\section*{The unitary plateau at zero temperature}

A quantum dot holding one electron can reach the conductance $2e^2/h$ in spite of Coulomb repulsion. This result assumes $T=0$. We locate that assumption, derive the first thermal correction, and evaluate it for a model GaAs dot.

The dot is one spin-degenerate level $\epsilon_d$ with repulsion $U$ (the Anderson model) in zero magnetic field. Two leads with flat, infinitely wide bands couple equally to it and give it a half-width $\Delta$ at $U=0$. With energy $\omega$ measured from the Fermi level and self-energy $\Sigma$, the retarded Green function and the spectral function per spin are
\begin{equation}
g=\frac{1}{\omega-\epsilon_d+i\Delta-\Sigma(\omega)},\qquad A=-\frac{1}{\pi}\,\mathrm{Im}\,g .
\end{equation}
With the Fermi function $f$, the Meir--Wingreen formula gives the linear conductance
\begin{equation}
G=\frac{2e^2}{h}\int d\omega\,\Bigl(-\frac{\partial f}{\partial\omega}\Bigr)\,\pi\Delta A(\omega).
\label{eq:G}
\end{equation}

At $T=0$ the occupation per spin is $n_s=\int_{-\infty}^0A\,d\omega$. Insert $g=\partial_\omega\ln g^{-1}+g\,\partial_\omega\Sigma$. For a Fermi-liquid ground state, Luttinger's theorem states that $\mathrm{Im}\int_{-\infty}^0 g\,\partial_\omega\Sigma\,d\omega=0$. Define the phase shift by $g(0)=-|g(0)|e^{i\delta_s}$. The phase of $g^{-1}$ then runs from $\pi$ to $\pi-\delta_s$, which gives the Friedel--Langreth sum rule $\delta_s=\pi n_s$. A Fermi liquid at $T=0$ also has $\mathrm{Im}\,\Sigma(0)=0$, so $|g(0)|=\sin\delta_s/\Delta$ and
\begin{equation}
A(0)=\frac{\sin^2(\pi n_s)}{\pi\Delta}.
\end{equation}
We work at the centre of the plateau, the symmetric point $\epsilon_d=-U/2$. There $n_s=1/2$, so $A(0)$ is pinned at $1/(\pi\Delta)$ and $G=2e^2/h$ for any $U\ge0$.

\section*{Where zero temperature enters}

The assumption was used three times: to derive the sum rule (through the cut-off of the occupation integral at the Fermi level and Luttinger's theorem), to set $\mathrm{Im}\,\Sigma(0)=0$, and to reduce $-\partial f/\partial\omega$ to a delta function. At the symmetric point, particle--hole symmetry keeps $n_s=1/2$ and makes $\epsilon_d+\mathrm{Re}\,\Sigma$ odd in $\omega$ at any temperature, so $\delta_s=\pi/2$ survives heating. The correction comes from the other two uses: electrons now collide, and they arrive with a spread of energies.

\section*{The first correction}

The odd real part enters $A$ squared, so its linear term suffices: $\epsilon_d+\mathrm{Re}\,\Sigma=(1-1/z)\omega$. This defines the quasiparticle weight $z$. The quasiparticles have half-width $\tilde\Delta=z\Delta$ and density of states $\rho=1/(\pi\tilde\Delta)$. Their interaction $\tilde U$ is $z^2$ times the opposite-spin vertex at the Fermi level, and we write $u=\tilde U\rho$.

In a collision a quasiparticle creates an electron--hole pair of opposite spin. To second order in $\omega$ and $k_BT$, Fermi-liquid theory gives the damping by the golden rule, summed over this process and its reverse:
\begin{equation}
-z\,\mathrm{Im}\,\Sigma=\pi\tilde U^2\rho^3J,\qquad
J=\iint d\epsilon_1\,d\epsilon_2\,\bigl[(1-f_1)(1-f_2)f_3+f_1f_2(1-f_3)\bigr].
\end{equation}
Here $f_i=f(\epsilon_i)$ and $\epsilon_3=\epsilon_1+\epsilon_2-\omega$. Put $x=\epsilon_1-\omega$ and let $b$ be the Bose function. The $\epsilon_2$ integrals of $(1-f_2)f_3$ and $f_2(1-f_3)$ are $x\,b(x)$ and $x\,[1+b(x)]$, so
\begin{equation}
J=\int dx\;x\,[b(x)+f(x+\omega)]=\frac{\omega^2+(\pi k_BT)^2}{2}.
\end{equation}
With $w=\omega/\tilde\Delta$ and $t=k_BT/\tilde\Delta$, the Green function becomes $\Delta\,g=1/[w+i(1+\gamma)]$, where $\gamma=u^2(w^2+\pi^2t^2)/2$. To second order,
\begin{equation}
\pi\Delta A=\frac{1+\gamma}{w^2+(1+\gamma)^2}\simeq1-w^2-\frac{u^2}{2}\,(w^2+\pi^2t^2).
\end{equation}
Collisions therefore lower the pinned value by the fraction $\pi^2u^2t^2/2$. The thermal average in Eq.~\eqref{eq:G} replaces $w^2$ by $\pi^2t^2/3$, and for $t\ll1$
\begin{equation}
G\simeq\frac{2e^2}{h}\left[1-\frac{\pi^2}{3}\,(1+2u^2)\left(\frac{k_BT}{\tilde\Delta}\right)^2\right].
\label{eq:result}
\end{equation}
In the factor $1+2u^2$, the 1 comes from the energy spread and the $2u^2$ from collisions.

\section*{Size in a model GaAs dot}

The Ward identities tie $z$ and $u$ to the dot's ground-state spin and charge susceptibilities, each normalised to its $U=0$ value: $\chi_s=(1+u)/z$ and $\chi_c=(1-u)/z$. For the symmetric wide-band model, with $y=U/(\pi\Delta)$, the Bethe-ansatz solution in the form of Zlati\'c and Horvati\'c gives
\begin{align}
\chi_s&=\sqrt{\frac{2}{\pi y}}\;e^{\pi^2y/8}\int_0^\infty e^{-v^2/2y}\,\frac{\cos(\pi v/2)}{1-v^2}\,dv,\\
\chi_c&=\sqrt{\frac{2}{\pi y}}\;e^{-\pi^2y/8}\int_0^\infty e^{-v^2/2y}\,\frac{\cosh(\pi v/2)}{1+v^2}\,dv.
\end{align}
Then $z=2/(\chi_s+\chi_c)$ and $u=(\chi_s-\chi_c)/(\chi_s+\chi_c)$.

Take $U=e^2/C$, where $C=8\varepsilon\varepsilon_0a$ is the capacitance of a conducting disc of assumed radius $a$ = 50 nm embedded in GaAs. The compiled static dielectric constant is $\varepsilon$ = 12.87 (room temperature; Rakita 2019), and we assume it holds on cooling. This gives $U$ = 3.51 meV. We also assume $\Delta$ = 0.4 meV, so the following numbers belong to the model.

The integrals give $z$ = 0.101 and $u$ = 0.991, hence $\tilde\Delta$ = 0.0402 meV. At an electron temperature of 20 mK, $t$ = 0.0428. To order $T^2$, the spectral peak drops by 0.890\% and the conductance by 1.79\%, with collisions supplying 66\% of the conductance loss. The loss is $(1+2u^2)/z^2$ = 293 times that of a noninteracting level with the same $\Delta$.

By Eq.~\eqref{eq:result}, keeping the loss below 1\% requires a temperature below 14.9 mK. Opening the tunnel barriers to an assumed $\Delta$ = 0.5 meV raises $\tilde\Delta$ to 0.0928 meV. The loss at 20 mK then falls to 0.330\%, and the temperature limit rises to 34.8 mK.

Both temperature limits follow from the $T^2$ loss in Eq.~\eqref{eq:result}, plotted here at fixed $U$ = 3.51 meV: it crosses the 1\% line at 14.9 mK for $\Delta$ = 0.4 meV and at 34.8 mK for $\Delta$ = 0.5 meV. The curve without collisions keeps only the energy-spread term $\pi^2t^2/3$ for $\Delta$ = 0.4 meV, with the same $\tilde\Delta$. Its gap to the full curve for that $\Delta$ is the collision part, which to this order is 66\% of the loss at every temperature.

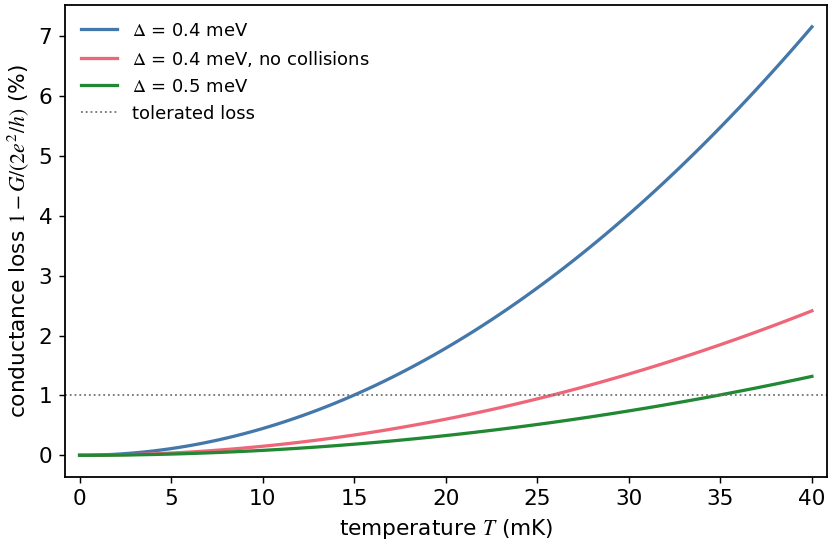

